\section{The purged tunnel and the law}

A wave soldering hood keeps the oxygen content of its chamber low by feeding in purge gas, which leaves through the open tunnel that admits the boards. Oxygen from the room mixes inward against this outflow. The balance between the two transports sets the oxygen level over the solder. We derive it twice: first from a conservation law for a continuous concentration field, then by counting the random walks of single molecules.

The tunnel is straight, with length $L$ and cross-section $A$. The coordinate $x$ points inward, from the mouth at $x=0$ to the chamber at $x=L$, and a flux is positive when it points inward. The gas is an ideal mixture of oxygen and an inert carrier at uniform temperature and pressure, so its total molar density $n$ is constant. The oxygen mole fraction $c$ is taken as uniform over each cross-section, and ppm means parts per million by mole. The model has six premises.

\begin{enumerate}
\item \emph{Uniform purge.} A volume flow $Q$ with oxygen fraction $c_{\mathrm{feed}}$ enters the chamber and leaves through the tunnel. The molar-average velocity in the tunnel is $-u$, with $u=Q/A>0$.
\item \emph{One diffusivity.} Mixing along the tunnel is described by a coefficient $D$ that is independent of position and composition. In a gas free of eddies, $D$ is the molecular diffusivity. In a hood with eddies, $D$ is an effective diffusivity that stands for molecular and eddy mixing together, and the eddies enter the model in no other way.
\item \emph{No leaks, sources or sinks.} The walls are tight, and the boards, flux and solder neither carry, release nor consume oxygen.
\item \emph{Room air at the mouth.} The composition at $x=0$ is held at $c_{\mathrm{air}}$, with $c_{\mathrm{air}}>c_{\mathrm{feed}}$.
\item \emph{Mixed chamber.} The chamber, of volume $V$, has a uniform composition equal to $c(L)$.
\item \emph{Steady state.} All mean compositions and flows are constant in time.
\end{enumerate}

Under these premises the oxygen fraction at depth $x$ is
\begin{equation}
c(x)-c_{\mathrm{feed}}=(c_{\mathrm{air}}-c_{\mathrm{feed}})\,e^{-ux/D},
\label{eq:profile}
\end{equation}
and the chamber therefore holds
\begin{equation}
c(L)-c_{\mathrm{feed}}=(c_{\mathrm{air}}-c_{\mathrm{feed}})\,e^{-\mathrm{Pe}},
\qquad \mathrm{Pe}=\frac{uL}{D}.
\label{eq:law}
\end{equation}
The dimensionless group $\mathrm{Pe}$ is the P\'eclet number of the tunnel. We call $c-c_{\mathrm{feed}}$ the \emph{excess}: it is the part of the oxygen fraction that lies above what the purge gas itself brings in.

\section{First derivation: the continuum oxygen balance}

\subsection{Flux and conservation in the tunnel}

Oxygen crosses a plane of the tunnel in two ways. The purge carries it outward, which contributes $-nuc$ to the molar flux. Mixing moves it down its gradient, which by Fick's law at constant $n$ contributes $-nD\,\partial c/\partial x$. The total flux is
\begin{equation}
J=-n\left(uc+D\,\frac{\partial c}{\partial x}\right).
\label{eq:flux}
\end{equation}
A slice of thickness $\mathrm{d}x$ contains an amount $nAc\,\mathrm{d}x$ of oxygen. By premise 3 this amount changes at the rate at which oxygen enters through one face minus the rate at which it leaves through the other, so
\begin{equation}
n\,\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}.
\label{eq:continuity}
\end{equation}
In the steady state the left side vanishes, and $J$ has the same value at every depth. Substituting Eq.~\eqref{eq:flux} gives
\begin{equation}
D\,\frac{\mathrm{d}^2c}{\mathrm{d}x^2}+u\,\frac{\mathrm{d}c}{\mathrm{d}x}=0.
\label{eq:ode}
\end{equation}
This equation is of second order and needs two conditions. Premise 4 supplies one, $c(0)=c_{\mathrm{air}}$. The value $c(L)$ is the unknown that we seek, so the second condition has to come from the oxygen balance of the chamber.

\subsection{The chamber fixes the flux}

The chamber receives oxygen with the feed at the rate $nQc_{\mathrm{feed}}$ and from the tunnel at the signed rate $AJ(L)$. Its balance is
\begin{equation}
nV\,\frac{\mathrm{d}c(L)}{\mathrm{d}t}=nQc_{\mathrm{feed}}+AJ(L).
\label{eq:chamber}
\end{equation}
In the steady state, with $Q=Au$, this gives $J(L)=-nuc_{\mathrm{feed}}$. Because $J$ is the same at every depth,
\begin{equation}
J=-nuc_{\mathrm{feed}}\qquad\text{for }0\le x\le L.
\label{eq:fluxvalue}
\end{equation}
The net flow of oxygen thus points outward and equals the flow delivered by the feed. The volume $V$ has dropped out, so the steady level does not depend on the size of the chamber.

\subsection{Integration}

Equating Eqs.~\eqref{eq:flux} and \eqref{eq:fluxvalue} leaves an equation of first order for the excess $w=c-c_{\mathrm{feed}}$:
\begin{equation}
uw+D\,\frac{\mathrm{d}w}{\mathrm{d}x}=0.
\label{eq:first}
\end{equation}
It states that, at every plane, the purge carries excess oxygen outward as fast as mixing carries it inward. Multiplying by the integrating factor $e^{ux/D}/D$ turns the left side into a derivative:
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}x}\left(w\,e^{ux/D}\right)=0.
\label{eq:factor}
\end{equation}
The bracket is therefore constant and equal to its value at the mouth, $c_{\mathrm{air}}-c_{\mathrm{feed}}$. Dividing by $e^{ux/D}$ gives Eq.~\eqref{eq:profile}, and setting $x=L$ gives Eq.~\eqref{eq:law}. Each step was forced by the preceding one, so this steady solution is unique.

The excess falls by a factor $e$ over each length $D/u$. No step required this length to be small compared with $L$, so the law holds for a tunnel of finite length at any positive P\'eclet number.

\section{Second derivation: counting random walks}

The second route uses neither Fick's law nor a differential equation. It follows single oxygen molecules, finds the probability that a molecule crosses the tunnel, and balances the successful crossings in the two directions.

\subsection{The walk}

Place sites at $x=ih$, with $i=0,1,\dots,N$ and spacing $h=L/N$. Site $0$ is the room, site $N$ is the chamber, and each site between them is a cell of volume $Ah$. Let $c_i$ be the mean oxygen fraction at site $i$. A molecule in a cell jumps one site inward at the rate $k_+$ and one site outward at the rate $k_-$, independently of its own past and of the other molecules.

On an unbounded lattice the numbers of inward and outward jumps in a time $t$ are independent Poisson variables with means $k_+t$ and $k_-t$. The displacement then has the mean $(k_+-k_-)ht$ and the variance $(k_++k_-)h^2t$. We require the mean to be $-ut$, the drift with the purge. We define $D$ on this route by requiring the variance to be $2Dt$. These two conditions fix the rates:
\begin{equation}
k_\pm=\frac{D}{h^2}\mp\frac{u}{2h}.
\label{eq:rates}
\end{equation}
We take $h<2D/u$, so that both rates are positive. Their ratio $r$ exceeds one and obeys a relation that we shall use twice:
\begin{equation}
r=\frac{k_-}{k_+}=\frac{1+uh/2D}{1-uh/2D},
\qquad k_+h\,(r-1)=u.
\label{eq:ratio}
\end{equation}

The room acts as a cell held at the composition $c_{\mathrm{air}}$. It sends oxygen to site $1$ at the molar rate $k_+nAh\,c_{\mathrm{air}}$ and absorbs every molecule that arrives from site $1$. The feed puts oxygen into site $N$ at the rate $nAu\,c_{\mathrm{feed}}$. A molecule in the mixed chamber jumps to site $N-1$ at the rate $k_-Ah/V$, so that the chamber emits as a cell of the same composition would. For every site $m$ from $1$ to $N$, the molar rate of outward jumps is then $k_-nAh\,c_m$.

\subsection{The probability of a crossing}

Choose a site $m$, with $1\le m\le N$, as a counting station. Let $P_i$ be the probability that a molecule starting at site $i$, with $0\le i\le m$, reaches $m$ before it reaches $0$.

A jump from a cell is inward with probability $p=k_+/(k_++k_-)$ and outward with probability $q=k_-/(k_++k_-)$. From any site, a run of at most $N$ outward jumps leads to the room, and such a run has a probability of at least $q^N$. The probability of remaining inside after $s$ blocks of $N$ jumps is thus at most $(1-q^N)^s$, which tends to zero. Every molecule therefore reaches the room with probability one.

Now give a molecule at site $i$ the score $r^i$. Since $pr=q$ and $q/r=p$, the expected score after one jump is
\begin{equation}
p\,r^{i+1}+q\,r^{i-1}=(q+p)\,r^i=r^i.
\label{eq:martingale}
\end{equation}
A jump leaves the expected score unchanged, which makes the score a martingale. Stop the walk when it first reaches $0$ or $m$. The score is bounded up to that moment, and the walk stops with probability one, so the optional stopping theorem applies: the expected final score equals the initial score. The final score is $r^m$ with probability $P_i$ and $1$ otherwise. Hence $P_i\,r^m+(1-P_i)=r^i$, or
\begin{equation}
P_i=\frac{r^i-1}{r^m-1}.
\label{eq:ruin}
\end{equation}

\subsection{Balancing the crossings}

Mark a molecule when it first visits site $m$, and remove the mark when it reaches the room. In the steady state the mean number of marked molecules is constant, so marks are given and removed at the same mean rate.

Marks are given to molecules of two origins. A molecule from the room enters at site $1$ and goes on to reach $m$ with probability $P_1$. With Eqs.~\eqref{eq:ratio} and \eqref{eq:ruin}, the molar rate of these inward crossings is
\begin{equation}
R_{\mathrm{in}}=k_+nAh\,c_{\mathrm{air}}\,\frac{r-1}{r^m-1}
=\frac{nAu\,c_{\mathrm{air}}}{r^m-1}.
\label{eq:in}
\end{equation}
A molecule from the feed starts at site $N$ and reaches the room in steps of one site, so it must visit $m$. The feed therefore adds marks at its full rate $nAu\,c_{\mathrm{feed}}$.

Each removal of a mark corresponds to one last departure from the station: a jump from $m$ to $m-1$, after which the molecule reaches $0$ without returning to $m$. The probability of this continuation is
\begin{equation}
1-P_{m-1}=\frac{r^{m-1}(r-1)}{r^m-1}.
\label{eq:escape}
\end{equation}
Multiplying by the rate of outward jumps from $m$, and using $k_-=rk_+$ with Eq.~\eqref{eq:ratio}, gives the rate of outward crossings:
\begin{equation}
R_{\mathrm{out}}=k_-nAh\,c_m\,(1-P_{m-1})
=\frac{nAu\,c_m\,r^m}{r^m-1}.
\label{eq:out}
\end{equation}
The balance of marks is $R_{\mathrm{out}}=R_{\mathrm{in}}+nAu\,c_{\mathrm{feed}}$. Multiplied by $(r^m-1)/(nAu)$, it reads $c_mr^m=c_{\mathrm{air}}+c_{\mathrm{feed}}(r^m-1)$, and so
\begin{equation}
c_m-c_{\mathrm{feed}}=(c_{\mathrm{air}}-c_{\mathrm{feed}})\,r^{-m}.
\label{eq:lattice}
\end{equation}
Each step into the tunnel divides the excess by the same factor $r$.

\subsection{The limit of small steps}

Write $z=uh/D$, which lies between $0$ and $2$. Equation~\eqref{eq:ratio} gives
\begin{equation}
\ln r=2\,\mathrm{artanh}\frac{z}{2}=z+\frac{z^3}{12}+\cdots,
\label{eq:series}
\end{equation}
and at the depth $x=mh$ it follows that
\begin{equation}
m\ln r=\frac{ux}{D}\left[1+\frac{1}{12}\left(\frac{uh}{D}\right)^2+\cdots\right].
\label{eq:limit}
\end{equation}
Let $h$ tend to zero at fixed $u$, $D$ and $x$. The bracket tends to one, $r^{-m}$ tends to $e^{-ux/D}$, and Eq.~\eqref{eq:lattice} becomes Eq.~\eqref{eq:profile}. The station $m=N$ gives the chamber law, Eq.~\eqref{eq:law}.

\section{What each route assumes}

\subsection{Premises common to both}

Both routes use all six premises, in different forms. The absence of leaks, sources and sinks makes the flux independent of depth on the first route; on the second it lets every molecule survive from its entry to its exit. The room fixes a boundary value on the first route and acts as an emitter and absorber on the second. The mixed chamber identifies the chamber composition with $c(L)$ on the first route and sets the rate of jumps out of site $N$ on the second. The steady state removes the time derivatives on the first route and equates the rates of marking and unmarking on the second.

\subsection{The continuum route}

The first route assumes a differentiable concentration field and a local flux law: the mixing flux at a plane is proportional to the gradient at that plane. For an eddy diffusivity, Eq.~\eqref{eq:flux} is the defining premise. The route assumes nothing about the paths of individual molecules.

It uses the constancy of $A$ and $D$ in the integration, but the balances do not need it. If both vary with depth and the one-dimensional flux law is retained, the total oxygen flow is still $-nQc_{\mathrm{feed}}$ at every plane. Equation~\eqref{eq:first} becomes $Qw+AD\,\mathrm{d}w/\mathrm{d}x=0$, and separation of variables gives
\begin{equation}
c(L)-c_{\mathrm{feed}}=(c_{\mathrm{air}}-c_{\mathrm{feed}})
\exp\left[-Q\int_0^L\frac{\mathrm{d}x}{A(x)\,D(x)}\right].
\label{eq:variable}
\end{equation}
Tunnel sections in series therefore add their P\'eclet numbers. At fixed $Q$ and $D$, narrowing any section lowers the oxygen level in the chamber.

\subsection{The random-walk route}

The second route assumes a law of motion in place of a flux law. Molecules move independently, by jumps between neighbouring sites, without memory and with the same rates in every cell. Lack of memory allows a jump rate to be multiplied by the probability of what follows. Equal rates in every cell make $r^i$ a martingale. For an eddy diffusivity, the premise is that the eddies displace a molecule in such uncorrelated steps.

This route also needs the limit of small steps. All terms of the series in Eq.~\eqref{eq:series} are positive, so $r^{-m}<e^{-ux/D}$. A walk with finite steps thus gives a smaller excess than the continuum with the same $u$ and $D$.

\subsection{The two meanings of the diffusivity agree}

The first route defines $D$ by a flux and the second by a variance. To compare them, prescribe both end values, $c_{\mathrm{air}}$ and $c_L$, and leave out the chamber balance. The general solution of Eq.~\eqref{eq:ode} is $c=B_1+B_2e^{-ux/D}$, and its flux is $J=-nuB_1$. Fitting the two end values gives $B_1=(c_Le^{\mathrm{Pe}}-c_{\mathrm{air}})/(e^{\mathrm{Pe}}-1)$, so
\begin{equation}
AJ=\frac{nAu\,c_{\mathrm{air}}}{e^{\mathrm{Pe}}-1}
-\frac{nAu\,c_L\,e^{\mathrm{Pe}}}{e^{\mathrm{Pe}}-1}.
\label{eq:twoway}
\end{equation}
The two terms are $R_{\mathrm{in}}$ and $R_{\mathrm{out}}$ of Eqs.~\eqref{eq:in} and \eqref{eq:out}, taken at $m=N$ in the limit of small steps. The net flow of the first route is the difference of the one-way flows of the second. As $u$ tends to zero, this difference tends to $nAD(c_{\mathrm{air}}-c_L)/L$. The walk therefore reproduces Fick's law, with the coefficient that was defined through the variance.

\section{The purge needed for a target}

\subsection{Logarithmic growth at fixed diffusivity}

Let the chamber target be $c_t$, with $c_{\mathrm{feed}}<c_t<c_{\mathrm{air}}$. Equation~\eqref{eq:law} requires the P\'eclet number to equal
\begin{equation}
G=\ln\frac{c_{\mathrm{air}}-c_{\mathrm{feed}}}{c_t-c_{\mathrm{feed}}}.
\label{eq:G}
\end{equation}
Both derivations were carried out at one fixed purge speed. To compare different speeds we add the premise that $D$ does not depend on $u$. The required speed and flow per tunnel are then
\begin{equation}
u=\frac{D}{L}\,G,\qquad Q=\frac{AD}{L}\,G.
\label{eq:purge}
\end{equation}
The purge grows as the logarithm of the factor by which the excess is reduced. Each tenfold reduction of the excess costs the same additional speed, $(D/L)\ln 10$, and doubling the tunnel length halves the flow for a given target. The required flow diverges as $c_t$ approaches $c_{\mathrm{feed}}$, and no finite purge reaches a target at or below the feed level.

\subsection{A model wave soldering hood}

Take a model hood with identical entry and exit tunnels that open into the same room. By symmetry each tunnel carries half of the feed, so the law applies to each and the total flow is $2Au$. All parameters of the model are assumed: a tunnel length of 0.8 m, a width of 0.5 m, a height of 0.05 m, an effective diffusivity of 50 cm$^2$/s, a room oxygen fraction of 0.21 and a feed containing 10 ppm of oxygen. Equations~\eqref{eq:G} and \eqref{eq:purge} give the following demands, with flows stated at the temperature and pressure of the hood.

\begin{center}
\begin{tabular}{cccc}
\hline
Target (ppm) & $G$ & $u$ (cm/s) & Total flow (m$^3$/h) \\
\hline
1000 & 5.36 & 3.35 & 6.03 \\
100 & 7.76 & 4.85 & 8.72 \\
20 & 9.95 & 6.22 & 11.2 \\
11 & 12.3 & 7.66 & 13.8 \\
\hline
\end{tabular}
\end{center}

Each tenfold reduction of the excess costs the model hood a further 2.59 m$^3$/h, which is the step between the last two rows. At the 100 ppm design point the decay length $D/u$ is 10.3 cm. If the purge falls to a fraction $f$ of its design value, Eq.~\eqref{eq:law} multiplies the excess by $e^{(1-f)G}$. For $f=0.9$ this factor is 2.17, and the chamber rises to 205 ppm.

At the same design point, the lattice result of Eq.~\eqref{eq:lattice} gives chamber levels of 68.7 ppm for $N=10$, 91.5 ppm for $N=20$ and 99.7 ppm for $N=100$. They approach the continuum value from below, as Eq.~\eqref{eq:limit} requires.

\subsection{A diffusivity that rises with the purge}

To see what the added premise contributes, let the purge itself generate mixing according to $D=D_0+\lambda u$, where $D_0$ is the diffusivity without purge and $\lambda$ is a constant mixing length. Since $D$ is still uniform along the tunnel, Eq.~\eqref{eq:law} holds with $\mathrm{Pe}=uL/(D_0+\lambda u)$. Setting this equal to $G$ gives
\begin{equation}
u=\frac{D_0\,G}{L-\lambda G},\qquad G<\frac{L}{\lambda}.
\label{eq:dispersion}
\end{equation}
The P\'eclet number now rises toward the bound $L/\lambda$ as the purge increases, so at every finite speed
\begin{equation}
c(L)>c_{\mathrm{feed}}+(c_{\mathrm{air}}-c_{\mathrm{feed}})\,e^{-L/\lambda}.
\label{eq:floor}
\end{equation}
Give the model hood $D_0=50$ cm$^2$/s and an assumed mixing length of 0.08 m. The 100 ppm target then needs 21.6 cm/s instead of 4.85 cm/s. The bound of Eq.~\eqref{eq:floor} is 19.5 ppm, which puts the 11 ppm target beyond the reach of any purge speed. By Eq.~\eqref{eq:dispersion}, reaching that target requires a tunnel longer than $\lambda G$, which is 0.980 m in this model.

The plot below shows the chamber level $c(L)$ against the purge speed for a fixed and for a rising diffusivity, with $L=0.8$ m, $D_0=50$ cm$^2$/s and $\lambda=0.08$ m. The two curves nearly coincide at low speed, where $\lambda u$ is small compared with $D_0$, but they cross the 100 ppm target far apart, at 4.85 and 21.6 cm/s. With fixed $D$ the level then falls to the 10 ppm of the feed, whereas with $D=D_0+\lambda u$ it only creeps toward the bound of 19.5 ppm.

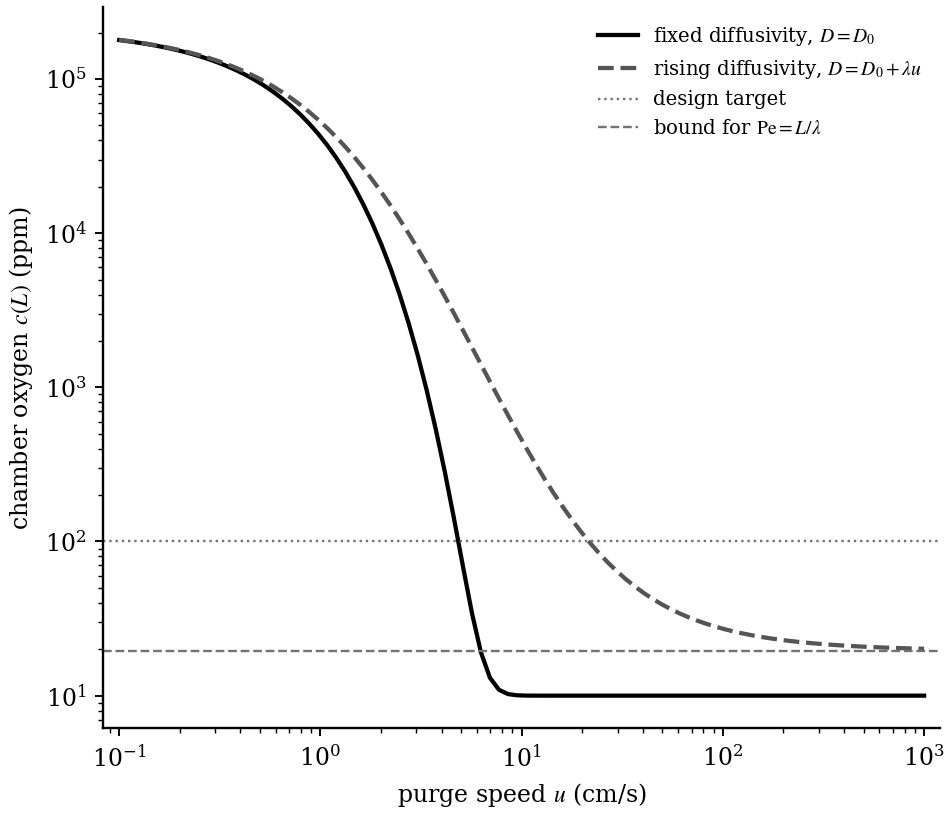

